In a model of a layered metal with a single band, electrons follow semiclassical orbits and scatter at the same rate everywhere. As the band fills, its closed Fermi pocket opens into two sheets. Line A is the electron density itself. B and C are the Hall number, the density that the free-electron formula would infer from the Hall resistivity: one in the weak-field limit, the other in the strong-field limit.

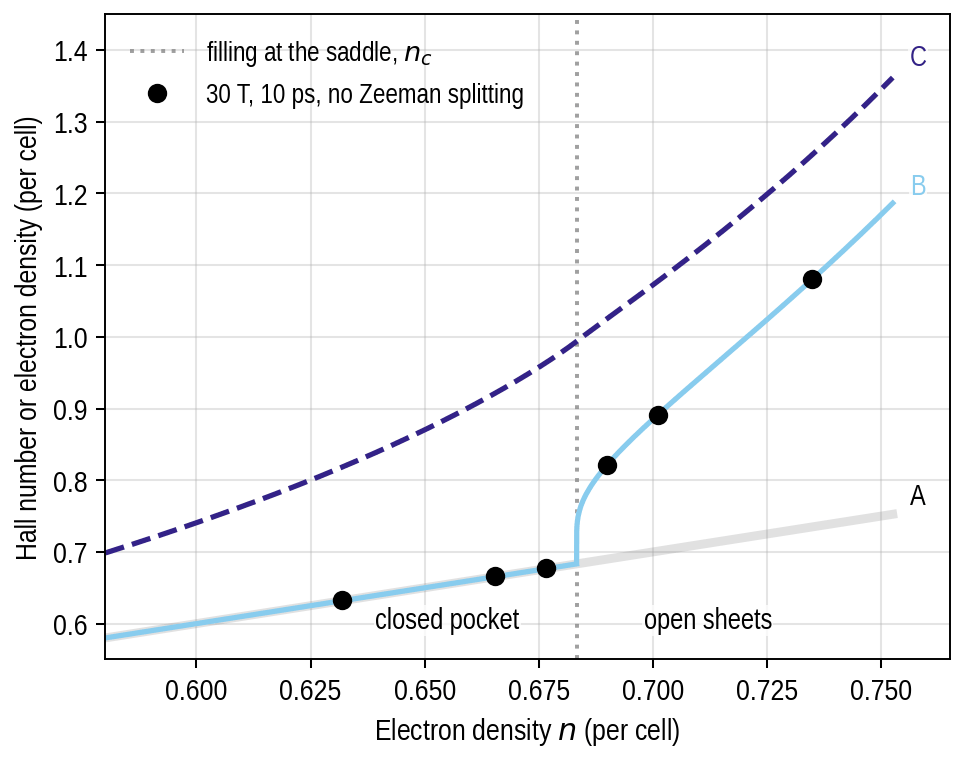

**Nilufar:** B is the weak-field curve. Left of the dotted line it lies on A, just as the elementary formula promises.

**Tomasi:** I say it's the strong-field one. That formula assumes free electrons, and this band isn't parabolic.

**Nilufar:** What in the figure decides?

**Tomasi:** The black dots. At 30 T, with 10 ps between collisions, an electron gets about once round the closed pocket. That's a strong field. Which curve do they follow?

**Nilufar:** The same one, all six. So I had the two swapped. But why does a strong field count electrons on the left?

**Tomasi:** Over a full orbit, the Hall response depends on the area enclosed, and that area measures the density. The band's shape drops out.

**Nilufar:** And in a weak field the electron scatters after a short arc. It samples the local curvature of the band, so C needn't lie on A. Nor can it tell whether its orbit would have closed, which fits C crossing the dotted line without a visible kink.

**Tomasi:** Now go right. Divide the height of the last dot by that of A beneath it.

**Nilufar:** Nearly 1.5. Would a stronger field bring it down to A?

**Tomasi:** No, the dot is already at the limit. On an open sheet the electron never circles back. It keeps a net drift however strong the field, and that drift enters the Hall resistivity.

**Nilufar:** Would an experiment show that steep rise at the line?

**Tomasi:** Much less of it. Zeeman splitting, left out here, would flatten most of the rise between the two dots nearest the line. And scattering that varies along the sheets could even push the Hall number there below A.